# Choosing a basis: 27, 51 or 89 plane waves

Fresh run: electron levels at Γ (zero wavevector) for a model semiconductor, from an empirical pseudopotential, i.e. a fixed, smooth potential standing in for the ions and core electrons. Only the number of plane waves changes. Four levels are filled, so level 4 is the top of the valence bands and serves as zero; level 5 is the lowest empty one at Γ.

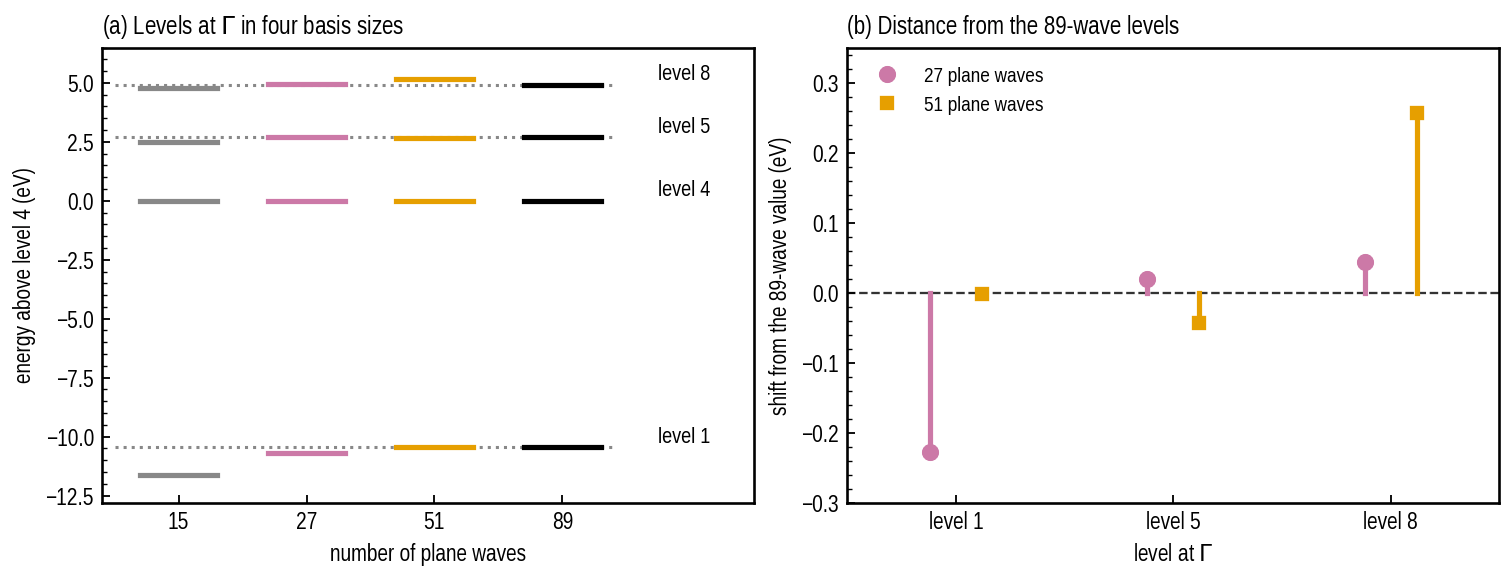

Panel (b) has an odd pair. Going from pink to orange, level 1 lands on the dashed line, while level 8 moves well away from it. Nearly twice as many waves, and one level gets better while another gets worse.

**Idea:** the zero moved. Each larger basis contains the smaller one, so every level, on an absolute scale, can only sink or stay put as waves are added. If level 4 sinks more than the others, they appear to rise.

**Test:** a sinking zero should lift levels 1 and 8 equally.

- Level 8, pink to orange: $0.26 - 0.04 \approx 0.2$ eV upwards.
- Level 1: the rise is practically the length of its pink stem. Same size, to within a few hundredths of an eV.

So the improvement and the damage are largely one event. Since level 1 cannot have risen on the absolute scale, level 4 must have sunk by at least that stem length.

Level 5 doesn't join in. Its marker crosses the dashed line the other way, by $-0.04 - 0.02 = -0.06$ eV, so it sank slightly *more* than level 4. That changes how I read the small pink stem at level 5: with 27 waves both edges of the gap are still too high, by nearly the same amount, and the error cancels in the difference.

**Which basis for which job?** Full diagonalisation costs roughly the cube of the matrix size.

- **27 waves:** for the gap at Γ, or for level 8 measured from the valence top. Cheapest of the three, but it relies on cancellation, which I'd have to recheck for another potential.
- **51 waves:** for the depth of the valence bands, level 1 to level 4. About $(51/27)^3 \approx 7$ times the work of 27, and wasted if I only want the empty levels.
- **89 waves:** when all the spacings must be right together. Another factor $(89/51)^3 \approx 5$. It is also my yardstick here, so its own remaining error doesn't appear in panel (b).

For a scan over many potentials where only the Γ gap matters, I'll take 27 and spot-check with 89. For valence depth, 51. The spacing between levels 5 and 8 settles any doubt about using 51 for everything: level 4 drops out of that difference altogether, and the two orange stems, pointing opposite ways, add up to an error of 0.3 eV.

Time and hardware: the calculation behind this took 0.27 s on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs, which can slow a run.
